\section*{Silicon yield from silicon tetrachloride in hydrogen}

\textbf{Problem.} Silicon tetrachloride in hydrogen passes over solid silicon at $T=1450$ K and total pressure $P=1$ bar. The outlet gas is in equilibrium with the solid. The feed carries $F=0.1$ mol/s of SiCl$_4$. Find the deposited fraction of the fed silicon, and the mass rate, for SiCl$_4$ mole fractions $x=0.02$ and $x=0.10$.

The model gas is ideal and contains H$_2$, HCl, SiCl$_4$, SiHCl$_3$ and SiCl$_2$. Silicon is the sole condensed product and has activity 1. The standard pressure is $p^\circ=1$ bar, and the atomic mass of silicon is 28.085 amu. The standard reaction Gibbs energies at this temperature are assumed:

\begin{center}
\begin{tabular}{lc}
Reaction & $\Delta G^\circ$ (kJ/mol)\\ \hline
Si + 4HCl $\rightleftharpoons$ SiCl$_4$ + 2H$_2$ & $-55$\\
Si + 3HCl $\rightleftharpoons$ SiHCl$_3$ + H$_2$ & $-35$\\
Si + 2HCl $\rightleftharpoons$ SiCl$_2$ + H$_2$ & $-15$
\end{tabular}
\end{center}

\textbf{Solution.}

\textbf{Student.} Hydrogen is in excess. Doesn't all the silicon drop out?

\textbf{Lecturer.} The outlet gas still holds chlorosilanes, so count atoms. Let $\dot n$ be an atom flow in mol/s. Chlorine stays in the gas, so $\dot n_{\rm Cl}$ is the same at inlet and outlet. With $s=({\rm Si/Cl})_{\rm eq}$ in the outlet gas, the silicon leaving is $s\,\dot n_{\rm Cl}$. The deposited fraction is therefore
\begin{equation}
\eta=\frac{\dot n_{\rm Si,feed}-s\,\dot n_{\rm Cl}}{\dot n_{\rm Si,feed}}
=1-\frac{s}{({\rm Si/Cl})_{\rm feed}} .
\label{yield}
\end{equation}

\textbf{Student.} I remember $1-3s$.

\textbf{Lecturer.} That is for SiHCl$_3$, whose feed ratio is $1/3$. Here the ratio is $1/4$, so $\eta=1-4s$.

\textbf{Student.} Then hydrogen has vanished from the formula. Why state $x$ at all?

\textbf{Lecturer.} Because $s$ depends on it. From $K=\exp(-\Delta G^\circ/RT)$ the three constants, in table order, are $K_4=95.8$, $K_3=18.2$ and $K_2=3.47$. Define the pure numbers $w=p_{\rm H_2}/p^\circ$ and $u=p_{\rm HCl}/p_{\rm H_2}$. Mass action gives
\begin{equation}
\frac{p_{\rm SiCl_4}}{p^\circ}=K_4u^4w^2,\quad
\frac{p_{\rm SiHCl_3}}{p^\circ}=K_3u^3w^2,\quad
\frac{p_{\rm SiCl_2}}{p^\circ}=K_2u^2w .
\end{equation}

\textbf{Student.} That leaves two unknowns.

\textbf{Lecturer.} And two conditions. First, the partial pressures add up to $P$:
\begin{equation}
Aw^2+Bw=\frac{P}{p^\circ},\quad A=K_4u^4+K_3u^3,\quad B=1+u+K_2u^2 .
\end{equation}
Since $A$ and $B$ are positive, there is one positive root:
\begin{equation}
w=\frac{2P/p^\circ}{B+\sqrt{B^2+4AP/p^\circ}} .
\end{equation}
Second, hydrogen also stays in the gas, so Cl/H keeps its feed value $4x/[2(1-x)]$:
\begin{equation}
\frac{u+2K_2u^2+w(4K_4u^4+3K_3u^3)}{2+u+wK_3u^3}=\frac{2x}{1-x} .
\label{clh}
\end{equation}
Insert $w(u)$ and solve (\ref{clh}) numerically for $u$. The silicon-to-chlorine ratio follows by counting atoms:
\begin{equation}
s=\frac{K_2u^2+w(K_4u^4+K_3u^3)}{u+2K_2u^2+w(4K_4u^4+3K_3u^3)} .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Quantity & $x=0.02$ & $x=0.10$\\ \hline
$u$ & 0.0534 & 0.137\\
$p_{\rm H_2}$ (kPa) & 93.8 & 79.1\\
$p_{\rm HCl}$ (kPa) & 5.01 & 10.8\\
$p_{\rm SiCl_4}$ (kPa) & 0.0685 & 2.09\\
$p_{\rm SiHCl_3}$ (kPa) & 0.244 & 2.91\\
$p_{\rm SiCl_2}$ (kPa) & 0.928 & 5.13\\
$s$ & 0.1576 & 0.2655
\end{tabular}
\end{center}

\textbf{Student.} Could another root give another yield?

\textbf{Lecturer.} No. At fixed $T$ and $P$, the Gibbs energy of an ideal gas mixture plus a pure solid is convex in the mole numbers. It is linear only along changes of amount at fixed gas composition. Chlorine conservation fixes the amount of gas, and silicon conservation then fixes the solid. So there is one equilibrium state.

For the dilute feed,
\begin{equation}
\eta=1-4(0.1576)=0.369,
\end{equation}
or 36.9\% of the fed silicon. The molar mass is $M=28.085$ g/mol, so the deposition rate is
\begin{equation}
\dot m=\eta FM=(0.369)(0.1\ {\rm mol/s})(28.085\ {\rm g/mol})
=1.04\ {\rm g/s}.
\end{equation}

\textbf{Student.} The other column gives $\eta=-0.0619$. A negative yield must be a mistake.

\textbf{Lecturer.} Look at $s$: it exceeds $1/4$. Each chlorine atom leaves with more silicon than it brought. The extra silicon comes from the solid, so the gas etches it, at
\begin{equation}
-\dot m=-\eta FM=0.174\ {\rm g/s}.
\end{equation}

\textbf{Student.} And if there were no solid silicon in the reactor?

\textbf{Lecturer.} Then there would be nothing to etch, and the premise of equilibrium with the solid would fail. A negative $\eta$ means etching when enough solid is present to supply the silicon.

The deposited fraction falls steadily as the feed becomes richer in SiCl$_4$, and deposition turns into etching at $x=0.0721$, where $s=1/4$. The curve shows $\eta$ against $x$ for gas in equilibrium with solid silicon at $T=1450$ K and $P=1$ bar, and the points mark our two feeds, one on each side of the crossing.

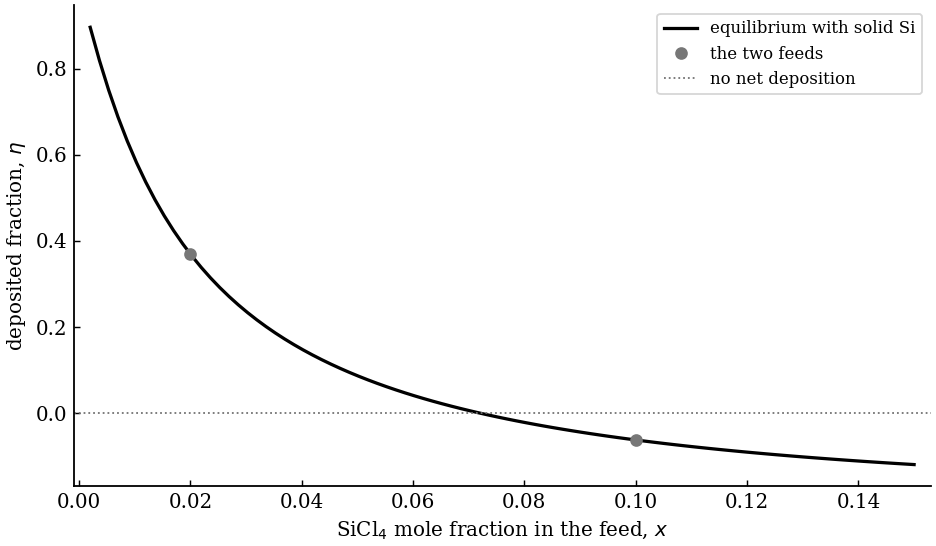

\textbf{Answer.} In this model, the feed with $x=0.02$ deposits 1.04 g/s of silicon, and the feed with $x=0.10$ removes 0.174 g/s.